## Question: why does strain see a different ionic charge than an optical phonon does?

I am working through the bond-orbital model of zinc blende crystals, with ZnSe as my example. Each bond has a covalent energy $V_2\propto d^{-2}$ and a polarity $\alpha_p$. The model gives a static ion charge $Z^*$, a transverse charge $e_T^*$ for a relative shift of the two sublattices, and a third charge $e_p^*$ in the piezoelectric constant $e_{14}=\zeta e_p^*e/a^2$. How does $e_p^*$ follow from the model, why does it differ from $e_T^*$, and can it change sign? I would like two derivations that do not lean on each other.

## Answer

With $Z$ the number of valence electrons of the cation ($Z=$ 2 for Zn), the charges in units of $e$ are

$$Z^*=Z-4+4\alpha_p,\qquad e_T^*=Z^*+\tfrac83\,\alpha_p(1-\alpha_p^2),$$

$$e_p^*=Z^*-\tfrac83\,\alpha_p(1-\alpha_p^2)\,\frac{1-\zeta}{\zeta}.$$

A sublattice shift and a shear both change bond lengths, and both therefore move electrons along the bonds. The two transfers enter with opposite signs. The first derivation counts charge in a strained crystal. The second finds the stress that an electric field produces.

### Model and conventions

**Bonds.** A cation hybrid and an anion hybrid with energies $+V_3$ and $-V_3$ about their mean are coupled by $-V_2$, where $V_2,V_3>0$. The bond Hamiltonian is

$$H=\begin{pmatrix}V_3&-V_2\\-V_2&-V_3\end{pmatrix},\qquad \alpha_p=\frac{V_3}{\sqrt{V_2^2+V_3^2}} .$$

Two electrons fill the lower state, at $-\sqrt{V_2^2+V_3^2}$. They put $1-\alpha_p$ electrons on the cation hybrid and $1+\alpha_p$ on the anion hybrid. Different bonds are uncoupled. $V_3$ is held fixed, and $V_2$ depends on the bond length alone, as $d^{-2}$.

**Geometry.** With a cation at the origin, the vectors to its four anions are

$$\mathbf r_i=\tfrac a4(1,1,1),\ \tfrac a4(1,-1,-1),\ \tfrac a4(-1,1,-1),\ \tfrac a4(-1,-1,1).$$

Write $\mathbf r_i=d\,\mathbf n_i$ with $d=\sqrt3\,a/4$. Then $\sum_i\mathbf r_i=0$ and $\sum_i\mathbf n_i\mathbf n_i^{T}=\tfrac43\mathbf 1$. The primitive cell has volume $\Omega=a^3/4$ and contains four bonds.

**Strain.** The engineering shear is $\gamma=2\varepsilon_{yz}$, with $\varepsilon_{yz}=\varepsilon_{zy}$ and all other strain components zero. The constant $e_{14}$ is defined by $P_x=e_{14}\gamma$ at zero macroscopic field. Besides following the homogeneous strain, the cation sublattice moves relative to the anions by

$$u=\zeta\,\frac{a}{4}\,\gamma\quad\text{along }+x .$$

This defines the Kleinman parameter $\zeta$. I take $0<\zeta<1$ and abbreviate $\tau=\alpha_p(1-\alpha_p^2)$.

### Derivation 1: count the charge in the strained crystal

**Step 1: divide the crystal into neutral bonds.** Give each bond a quarter of the core charge of each of its two atoms, $Ze/4$ at the cation end and $(8-Z)e/4$ at the anion end, together with its two electrons. The charge at the anion end is

$$\frac{8-Z}{4}e-(1+\alpha_p)e=-\frac{Z^*}{4}e ,$$

and the cation end carries the opposite charge. Each bond is neutral, so its dipole does not depend on the origin:

$$\mathbf p_i=-e\left(\alpha_{p,i}+\frac{Z-4}{4}\right)\mathbf r_i .$$

In the unstrained crystal the four dipoles add to zero. To first order the change of cell volume therefore does not affect $\mathbf P$.

**Step 2: find how polarity follows bond length.** From $V_2\propto d^{-2}$ we have $dV_2/d\ln d=-2V_2$, so

$$\frac{d\alpha_p}{d\ln d}=-\frac{V_3V_2}{(V_2^2+V_3^2)^{3/2}}(-2V_2)=2\alpha_p(1-\alpha_p^2)=2\tau .$$

A longer bond is more polar, and electrons move from its cation end to its anion end.

**Step 3: find the bond lengths.** The homogeneous shear changes the length of bond $i$ by the fraction $\gamma n_{iy}n_{iz}=s_i\gamma/3$, where $s_i=+1$ for the two bonds with $n_{ix}>0$ and $s_i=-1$ for the other two. The cation shift changes it by the fraction $-n_{ix}u/d=-s_i\zeta\gamma/3$. Together,

$$\frac{\delta d_i}{d}=(1-\zeta)\,\frac{s_i\gamma}{3},\qquad \delta\alpha_{p,i}=\frac{2\tau}{3}(1-\zeta)\,s_i\gamma .$$

For $\zeta=1$ the bond lengths would stay fixed to first order, and no charge would be transferred.

**Step 4: add the dipoles.** The change of the cell dipole is

$$\delta p_x=-\frac{e}{4}Z^*\sum_i\delta r_{ix}-e\sum_i\delta\alpha_{p,i}\,r_{ix}.$$

The homogeneous strain leaves $\sum_i\mathbf r_i$ at zero, and the cation shift changes each $r_{ix}$ by $-u$, so $\sum_i(\delta r_{ix}+u)=0$. In the second sum, $\sum_is_ir_{ix}=a$. Hence

$$\delta p_x=eZ^*\zeta\frac a4\gamma-\frac23e\tau(1-\zeta)a\gamma .$$

Division by $\Omega\gamma=a^3\gamma/4$ gives

$$e_{14}=\frac{e}{a^2}\left[\zeta Z^*-\frac83\tau(1-\zeta)\right]=\frac{\zeta e}{a^2}\,e_p^* ,$$

which is the stated result.

**The transverse charge by the same count.** With no strain and a cation shift $\mathbf u$, the polarity changes are $\delta\alpha_{p,i}=-2\tau\,\mathbf n_i\cdot\mathbf u/d$. The dipole is

$$\delta\mathbf p=eZ^*\mathbf u+2e\tau\sum_i\mathbf n_i(\mathbf n_i\cdot\mathbf u)=e\left(Z^*+\tfrac83\tau\right)\mathbf u=e\,e_T^*\mathbf u .$$

Here the transfer adds to $Z^*$. In the shear, the bonds toward which the cation moves are still longer than before, so the transfer subtracts.

### Derivation 2: find the stress produced by a field

This derivation uses energies and forces. Let $G(\gamma,E)$ be the energy per unit volume of the undeformed crystal, at fixed macroscopic field $E$ along $x$ and with the sublattice shift relaxed. Then $\sigma_4=\partial G/\partial\gamma$ and $P_x=-\partial G/\partial E$. Equality of the mixed derivatives gives

$$e_{14}=\left(\frac{\partial P_x}{\partial\gamma}\right)_E=-\left(\frac{\partial\sigma_4}{\partial E}\right)_\gamma .$$

It remains to find the stress in a crystal held at $\gamma=0$.

**Step 1: write the energy of a bond in the field.** An electron on an atom at $\mathbf R$ gains the energy $e\mathbf E\cdot\mathbf R$. For a bond vector $\mathbf r$ from cation to anion, this replaces $V_3$ by $V_3-e\mathbf E\cdot\mathbf r/2$. The mean hybrid energies and the cores add terms linear in the positions. Summed over the cell, these terms give $e\frac{Z-4}{4}\mathbf E\cdot\sum_i\mathbf r_i$, because the cell is neutral. The field-dependent energy is thus contained in $\sum_iw(\mathbf r_i)$ with

$$w(\mathbf r)=-2\sqrt{V_2(r)^2+\left(V_3-\tfrac e2\mathbf E\cdot\mathbf r\right)^2}+e\,\frac{Z-4}{4}\,\mathbf E\cdot\mathbf r .$$

The remaining repulsive energy between atoms is taken as independent of the field.

**Step 2: find the pull on a bond.** Let $S$ be the square root in $w$. With $dV_2/dr=-2V_2/r$,

$$\nabla w=\frac{4V_2^2}{S\,r}\,\mathbf n+\frac{e}{S}\left(V_3-\tfrac e2\mathbf E\cdot\mathbf r\right)\mathbf E+e\,\frac{Z-4}{4}\,\mathbf E .$$

To first order in the field, $1/S$ changes by half of $V_3\,e\,\mathbf E\cdot\mathbf r/S^3$. Since $V_2^2V_3/S^3=\tau$ at zero field, the part of $\nabla w$ linear in the field is

$$\mathbf g_i=e\left[\frac{Z^*}{4}\mathbf E+2\tau(\mathbf n_i\cdot\mathbf E)\,\mathbf n_i\right].$$

**Step 3: find the force on the cation sublattice.** Moving the cations by $\mathbf u$ changes every $\mathbf r_i$ by $-\mathbf u$. The force is

$$\sum_i\mathbf g_i=e\left(Z^*+\tfrac83\tau\right)\mathbf E=e\,e_T^*\mathbf E .$$

**Step 4: find the stress with the sublattices clamped.** Under the shear, $\partial\mathbf r_i/\partial\gamma=\tfrac12(0,r_{iz},r_{iy})$. This vector is perpendicular to $\mathbf E$, so the $Z^*$ term does no work. The other term gives

$$\sum_i\mathbf g_i\cdot\frac{\partial\mathbf r_i}{\partial\gamma}=2e\tau Ed\sum_in_{ix}n_{iy}n_{iz}=\frac23e\tau aE ,$$

because each of the four products equals $1/(3\sqrt3)$.

**Step 5: let the sublattices relax.** The unstrained crystal is in equilibrium at zero field, so its cell energy is quadratic in $u$ and $\gamma$ to lowest order. It can be written as $\frac K2(u-\zeta a\gamma/4)^2+\frac C2\gamma^2$ with $K>0$, whose minimum over $u$ reproduces the definition of $\zeta$. At $\gamma=0$ the force from Step 3 moves the cations by $u=e\,e_T^*E/K$. This shift adds $-Ku\,\zeta a/4=-\zeta e\,e_T^*aE/4$ to the derivative of the cell energy with respect to $\gamma$. Therefore

$$\sigma_4=\frac{4}{a^3}\left[\frac23e\tau aE-\frac{\zeta a}{4}e\,e_T^*E\right]=-\frac{eE}{a^2}\left[\zeta e_T^*-\frac83\tau\right],$$

$$e_{14}=\frac{e}{a^2}\left[\zeta e_T^*-\frac83\tau\right].$$

Inserting $e_T^*=Z^*+\frac83\tau$ turns the bracket into $\zeta Z^*-\frac83\tau(1-\zeta)=\zeta e_p^*$, in agreement with the first derivation.

### The change of sign

The second form of the result reads $e_p^*=e_T^*-\dfrac{8\tau}{3\zeta}$. For $0<\alpha_p<1$ it follows that

$$e_p^*<Z^*<e_T^* .$$

For the $Z$ of Zn, $e_p^*$ tends to $Z-4<0$ as $\alpha_p\to0$ and to $Z>0$ as $\alpha_p\to1$. Its second derivative with respect to $\alpha_p$ is a positive multiple of $\alpha_p(1-\zeta)/\zeta$, hence positive. A convex function that starts negative and ends positive has one zero in between, so $e_p^*$ changes sign once, from negative to positive. At $\alpha_p=1/2$, where $Z^*=0$, the transverse charge is already positive while $e_p^*$ is still negative.

### Numbers for ZnSe

The polarity can be fitted to the optical phonons. In a cubic crystal with two atoms per cell and harmonic forces, the long-wavelength transverse mode has $E=0$. The longitudinal mode has $D=0$, hence $E=-e\,e_T^*u/(\varepsilon_0\varepsilon_\infty\Omega)$. The extra restoring force gives

$$e_T^{*2}=\frac{\varepsilon_0\varepsilon_\infty\,\mu\,\Omega}{e^2}\left(\omega_{LO}^2-\omega_{TO}^2\right),$$

where $\mu$ is the reduced mass of the two atoms.

The compiled values are $a=$ 5.6676 Å (Albrecht 1997), $\varepsilon_\infty=$ 5.9 (Rakita 2019), and wavenumbers of 252 and 213 cm⁻¹ for the LO and TO modes (Talwar 2016). With atomic masses of 65.38 and 78.971 amu they give $|e_T^*|=$ 1.88. The square leaves the sign open, and I assume the positive one.

The model's $e_T^*(\alpha_p)$ for the $Z$ of Zn rises up to $\alpha_p=\sqrt{5/6}$ and then falls to $Z$ at $\alpha_p=1$. The fitted charge is below this end value, so one polarity matches it:

$$\alpha_p=\text{0.753},\qquad Z^*=\text{1.01},\qquad \tfrac83\tau=\text{0.869} .$$

For three assumed values of $\zeta$ the model then gives:

| assumed $\zeta$ | $e_p^*$ | $e_{14}$ (C/m²) | polarity at which $e_p^*=0$ |
|---|---|---|---|
| 0.5 | 0.143 | 0.0355 | 0.728 |
| 0.7 | 0.639 | 0.223 | 0.609 |
| 0.9 | 0.915 | 0.411 | 0.528 |

In all three rows the fitted polarity lies above the zero, so $e_{14}$ is positive. At this polarity the sign would reverse for $\zeta$ below the ratio of $\tfrac83\tau$ to $e_T^*$, which is 0.462. These piezoelectric values belong to the model with its assumed $\zeta$.

The plot below shows the three charges against polarity for $Z=$ 2, with $e_p^*$ drawn for the assumed $\zeta=$ 0.5, 0.7 and 0.9. Between the common end points $e_T^*$ lies above $Z^*$ and every $e_p^*$ lies below it, the further the smaller $\zeta$ is. Each $e_p^*$ curve crosses zero once, to the left of the vertical line that marks the polarity fitted to ZnSe.

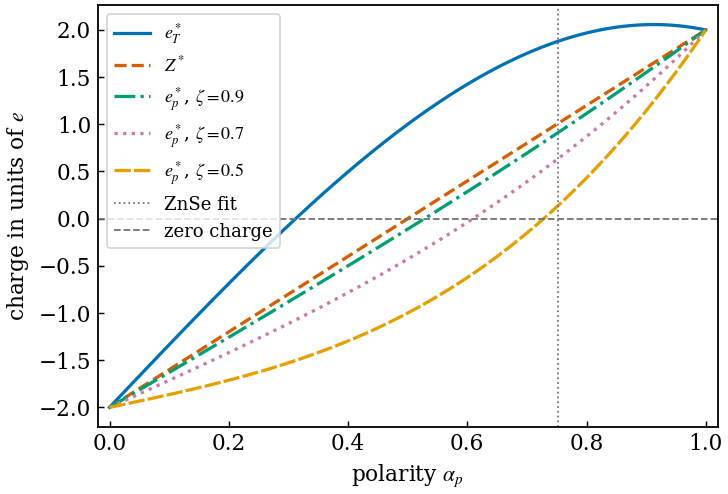

### What each route assumes

**Both routes** assume:

- independent two-electron bonds, with $V_2\propto d^{-2}$ and fixed $V_3$;
- electrons that count as sitting at the nuclei;
- small strain, and a response linear in it or in the field.

**Derivation 1** also assumes:

- zero macroscopic field while the crystal is strained;
- an internal shift $u=\zeta a\gamma/4$ that is given as an input. No elastic energy is needed.

**Derivation 2** also assumes:

- a single energy function from which both stress and polarisation follow;
- a harmonic lattice energy with a stable sublattice position;
- hybrid energies shifted by the macroscopic field alone, and a repulsion and a coupling $V_2$ that do not depend on the field.

The first route obtains $e_p^*$ as the static charge $Z^*$ minus the transfer caused by the remaining bond stretch. The second obtains it as the transverse charge $e_T^*$ minus the clamped-sublattice term divided by $\zeta$.